SUM RULES FOR ATOMIC POLAR AND AXIAL TENSORS: A WRONG ROTATIONAL RULE FOR H₃O⁺ AND ITS REPAIR

The atomic polar tensor says how the electric dipole of a molecule changes when one nucleus is displaced. The atomic axial tensor says what magnetic dipole appears when that nucleus moves. Moving all nuclei together, in a rigid translation or rotation, fixes sums of these tensors. The attempt at the rotational sum in section 3 is wrong: it uses the total magnetisability where the paramagnetic part belongs.

1. Premises and definitions

Units are SI. The electron has charge −e and mass mₑ, and the proton has mass mₚ. The molecule is free and nonrelativistic, with net charge Q. Its electronic Hamiltonian H at fixed nuclei has a nondegenerate singlet ground state ψ = |0⟩ and excited eigenstates |k⟩ at excitation energies Δₖ. These states form a complete set and are taken real. Nuclear velocities are kept to first order.

Nucleus n has charge Zₙe, mass wₙ, position Rⁿ and velocity Vⁿ. The electrons are at rⱼ and have total orbital angular momentum L. The indices a, b, c, d run over x, y, z and are summed when repeated; δ_ab is the Kronecker symbol and ε_abc the Levi-Civita symbol. Positions, moments and the vector potential B × r/2 refer to one origin, and the rotation axis passes through it.

With μ the electric and m the magnetic dipole moment, the polar tensor P and the axial tensor M are

Pⁿ_ab = ∂μ_b/∂Rⁿ_a,
Mⁿ_ab = (i/2ħ) ∂m_b/∂Vⁿ_a = Iⁿ_ab + Jⁿ_ab.   (1)

Here I is the electronic part. The moment (Zₙe/2) Rⁿ × Vⁿ of the moving nucleus gives the nuclear part, Jⁿ_ab = (iZₙe/4ħ) ε_abc Rⁿ_c.

Two abbreviations will serve. The first is K(r)_ab = r²δ_ab − r_a r_b, for which r × (Ω × r) = K(r)Ω. The second is (R × I)_ab = ε_acd R_c I_db, and likewise for P.

A magnetic field B adds −m̂·B + (e²/8mₑ) Σⱼ (B × rⱼ)² to H, where m̂ = −(e/2mₑ)L. Second-order perturbation theory gives the energy change −B·χB/2. The total magnetisability χ = χᵖ + χᵈ has a paramagnetic and a diamagnetic part:

χᵖ_ab = 2 Σₖ ⟨0|m̂_a|k⟩⟨k|m̂_b|0⟩/Δₖ,
χᵈ = −(e²/4mₑ) ⟨Σⱼ K(rⱼ)⟩.   (2)

In a rigid rotation at angular velocity Ω, the velocities are Vⁿ = Ω × Rⁿ. By (1) the electronic moment is

m_el,b = −2iħ Ω_a Σₙ (Rⁿ × Iⁿ)_ab.   (3)

Write the whole moment as m = GΩ. The nuclei contribute (e/2) Σₙ Zₙ K(Rⁿ) to G. With the origin at the nuclear centre of mass and the inertia tensor Θ = Σₙ wₙ K(Rⁿ), the rotational g tensor is defined by m = (e/2mₚ) gΘΩ, so

g = (2mₚ/e) GΘ⁻¹.   (4)

2. A model of H₃O⁺

Take H₃O⁺ as a free ion in a water-vapour process plasma. It has nuclear charge 11e, ten electrons and Q = e. Treat it as a rigid pyramid with an assumed O–H length of 1.0 Å and an assumed H–O–H angle of 110°. The oxygen mass is 16 amu. The z axis is the threefold axis, directed from the oxygen towards the plane of the protons; x and y are equivalent by symmetry.

The electrons are independent and sit in pairs in five isotropic harmonic wells carried by the nuclear frame, with exchange between wells left out. One well is centred on the oxygen. Three lie on the bonds, at an assumed fraction f = 0.5 of the way from O to H. The fifth lies on the axis, an assumed 0.3 Å from the oxygen on the side away from the protons. The root-mean-square width s along each axis is assumed to be 0.1 Å in the oxygen well and 0.4 Å in the other four. All numerical results below belong to this model.

Consider one electron in a well of angular frequency ω centred at C, so that s² = ħ/(2mₑω). Its angular momentum is the part about C, which annihilates the ground state, plus C × p, with p the momentum. Each component of p excites one quantum ħω, with squared matrix element mₑħω/2. Equation (2) then gives, per electron,

χᵖ_ab = (e²/4mₑ) K(C)_ab,
χᵈ_ab = −(e²/4mₑ) [K(C)_ab + 2s²δ_ab],
χ_ab = −(e²/2mₑ) s² δ_ab.   (5)

About the centre of mass, the sums needed are:

Σ ZₙK(Rⁿ): xx = 1.59 Å², zz = 2.68 Å²
Σ K(C) over ten electrons: xx = 0.997 Å², zz = 1.34 Å²
Θ/mₚ: xx = 1.61 Å², zz = 2.68 Å²

The ten values of s² add up to 1.30 Å², so the total magnetisability is −1.83 × 10⁻²⁸ J/T² along every axis.

3. The wrong attempt

Line 1. In the frame that turns with the nuclei, the electronic Hamiltonian is H − Ω·L. To first order this equals the Hamiltonian in a magnetic field B* = −(2mₑ/e)Ω, which is Larmor's theorem.

Line 2 (wrong). A field induces the moment χB, so

m_el = χB* = −(2mₑ/e) χΩ.

Line 3 (wrong in consequence). Comparison with (3), and addition of the nuclear moment, give

Σₙ (Rⁿ × Iⁿ)_ab = −(imₑ/ħe) χ_ab,
G_wrong = (e/2) Σₙ Zₙ K(Rⁿ) − (2mₑ/e) χ.

Inserted in (4), this yields the wrong answers g_xx = 2.60 and g_zz = 1.97 for the model ion.

4. The symptom: the ion circulates with the wrong charge

Place the centre of mass at a displacement D from the origin and keep the rotation axis through the origin. The ion now turns about its own centre of mass and also travels with velocity U = Ω × D. Its moment can be found without any magnetisability, as three terms.

The turning gives G(0)Ω, where G(0) refers to the centre of mass. The travel carries the whole charge density along at U, by Galilean invariance, and adds μ × U/2, with μ taken about the centre of mass. Referring the moment to the origin adds D/2 crossed with the volume integral of the current density. By charge conservation that integral is dμ/dt = Ω × μ + QU.

For Ω along x, with D and μ along z, the three terms give

G_xx(D) = G_xx(0) + μ_z D + QD²/2.   (6)

The last term is the moment, per unit angular velocity, of a charge Q on a circle of radius D.

Now apply the same displacement to line 3. Moving the origin of the vector potential is a gauge transformation, which leaves the energy, and hence χ, unchanged. The whole dependence on D then comes from the nuclear term:

G_wrong,xx(D) = G_wrong,xx(0) + μ_nuc,z D + 11eD²/2,

where μ_nuc is the dipole of the nuclei alone. The ion would circulate with charge 11e, as though its ten electrons stayed behind. Equation (6) demands charge e. This contradiction involves none of the assumed parameters.

5. The faulty line

Line 1 is sound: equal Hamiltonians give equal first-order wavefunctions. Line 2 assumes that the moment operators are equal too, and they are not.

In a real field the moment operator is minus the derivative of the Hamiltonian with respect to B:

m̂ − (e²/4mₑ) Σⱼ K(rⱼ)B.

The first term, averaged over the perturbed state, gives χᵖB. The second comes from the vector potential in the electron velocity and gives χᵈB. A rotating molecule in zero field has no vector potential. The laboratory velocity of an electron is p/mₑ, the moment operator is m̂, and no χᵈ term arises.

The velocity relative to the turning frame is p/mₑ − Ω × r. Using it would add (e/2)⟨Σⱼ K(rⱼ)⟩Ω to the moment, and by (2) this equals −(2mₑ/e)χᵈΩ. Line 2 therefore gives the moment of the current relative to the turning frame, whereas (1) is defined by the laboratory current.

6. The mended derivation

Polar tensors. Translating the molecule by a vector t changes μ by Qt. Rotating it through a small angle vector φ changes μ by φ × μ. Inserting the displacements t and φ × Rⁿ in (1) gives

Σₙ Pⁿ_ab = Q δ_ab,
Σₙ (Rⁿ × Pⁿ)_ab = −ε_abc μ_c.   (7)

Electronic axial tensor. Moving nuclei change the ground state at the rate dψ/dt = Σₙ Vⁿ·∂ψ/∂Rⁿ. To first order in the velocities, the time-dependent Schrödinger equation adds iħ Σₖ |k⟩⟨k|dψ/dt⟩/Δₖ to ψ. Average m̂ over the corrected state, noting that its matrix elements between real states are imaginary. Definition (1) then gives

Iⁿ_ab = Σₖ ⟨∂ψ/∂Rⁿ_a|k⟩⟨k|m̂_b|0⟩/Δₖ.   (8)

Translation. Let X = Σⱼ rⱼ, and let p now be the total electronic momentum. Shifting nuclei and electrons together leaves ψ unchanged, so

Σₙ ∂ψ/∂Rⁿ_a = −(i/ħ) p_a ψ.

The commutator p = (imₑ/ħ)[H, X] gives ⟨0|p_a|k⟩ = −(imₑ/ħ)Δₖ⟨0|X_a|k⟩, which cancels the denominators in (8). Since ⟨0|m̂|0⟩ = 0, completeness leaves

Σₙ Iⁿ_ab = −(e/2ħ²) ⟨X_a L_b⟩.

In a real state ⟨X_a L_b⟩ is imaginary, so it equals half the average of the commutator [X_a, L_b] = iħ ε_abc X_c. The electronic sum is thus (i/4ħ) ε_abc (−e⟨X_c⟩). Adding the nuclear parts completes the dipole:

Σₙ Mⁿ_ab = (i/4ħ) ε_abc μ_c.   (9)

Rotation. Turning nuclei and electrons together also leaves ψ unchanged, so

Σₙ (Rⁿ × ∂/∂Rⁿ)_a ψ = −(i/ħ) L_a ψ.

Insert this in (8), where the bra reverses the sign of i, and use L = −(2mₑ/e)m̂. The sum over states that remains is χᵖ/2 by (2):

Σₙ (Rⁿ × Iⁿ)_ab = −(imₑ/ħe) χᵖ_ab.   (10)

Equations (3) and (4) now give

m_el = −(2mₑ/e) χᵖΩ,
G = (e/2) Σₙ Zₙ K(Rⁿ) − (2mₑ/e) χᵖ,   (11)

g = mₚ [Σₙ Zₙ K(Rⁿ) − (4mₑ/e²) χᵖ] Θ⁻¹.   (12)

Equations (7) to (11) hold for any origin, and (12) refers to the centre of mass.

The mended rule passes the test of section 4. Write χᵖ = χ − χᵈ. The electronic part of G is then an origin-independent term minus (e/2)⟨Σⱼ K(rⱼ)⟩. This supplies the electrons' share of μ_z D and of QD²/2, so (6) is recovered.

7. The size of the error in H₃O⁺

Rules (7) and (9) contain no magnetisability and are untouched by the mistake. The polar tensors add up to eδ_ab. The axial tensors add up to an xy component iμ_z/4ħ and an opposite yx component, with μ_z/e = 0.548 Å about the centre of mass. Displacing the ion by D along z changes μ_z to μ_z + eD, so this sum depends on the origin because the ion is charged.

In the rotational rule (10), the model has χᵖ_xx = 7.02 × 10⁻²⁹ J/T² and χᵖ_zz = 9.45 × 10⁻²⁹ J/T². Substituting the negative total χ reverses the sign of the sum, multiplying its xx component by −2.61 and its zz component by −1.94.

Subtracting (12) from the wrong g tensor gives the error

g_wrong − g = −(4mₚmₑ/e²) χᵈΘ⁻¹ = mₚ ⟨Σⱼ K(rⱼ)⟩ Θ⁻¹,   (13)

which is positive along each principal axis. For the model:

g_xx: correct 0.367, wrong 2.60, error 2.24, ratio 7.10
g_zz: correct 0.500, wrong 1.97, error 1.47, ratio 3.94

The zz value can be checked by hand. The oxygen lies on the axis, so the nuclear term of (12) comes from the protons and equals 1. The six bond electrons reduce it to g_zz = 1 − 2f². Whatever the electronic model, χᵖ_zz cannot be negative by (2), so this pyramid must have g_zz ≤ 1. The wrong value breaks that bound.

Away from the centre of mass, G_xx in units of e·Å² is:

D = 0: correct 0.295, wrong 2.09, ratio 7.10
D = 1 Å: correct 1.34, wrong 8.00, ratio 5.96
D = 10 Å: correct 55.8, wrong 556, ratio 9.97

The correct values obey (6). As D grows, the ratio tends to 11, the nuclear charge of H₃O⁺ divided by its net charge.

The correct G_xx of (11) is compared with the wrong one of section 3 on logarithmic axes, as the model ion is displaced by D along z with its geometry and wells held fixed. At small D the two curves level off towards their centre-of-mass values, 0.295 and 2.09 e·Å². At large D the correct curve approaches eD²/2, the value for the net charge moving on a circle, while the wrong one approaches 11eD²/2, as though the electrons stayed behind.

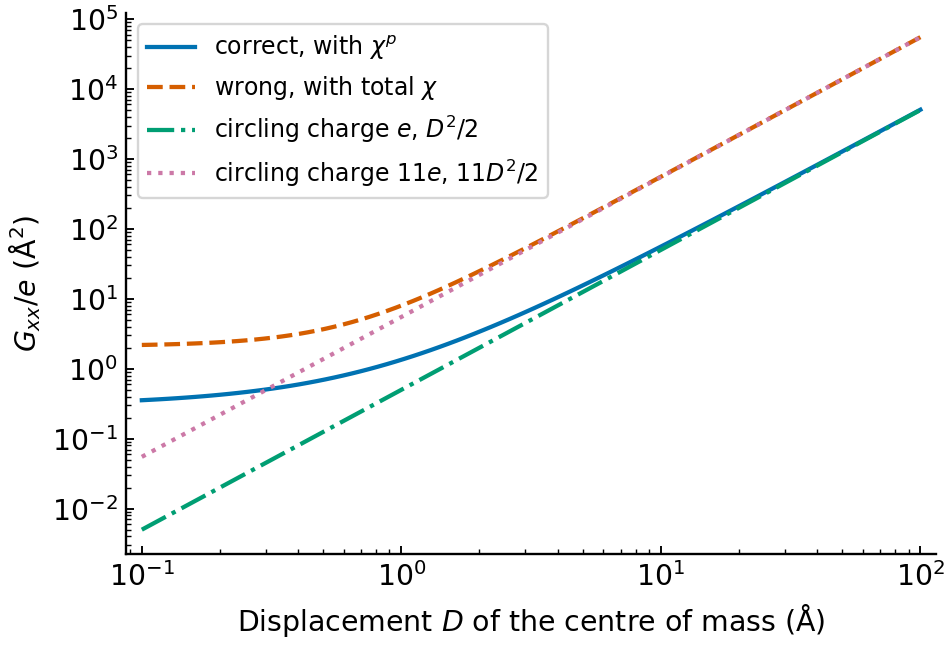

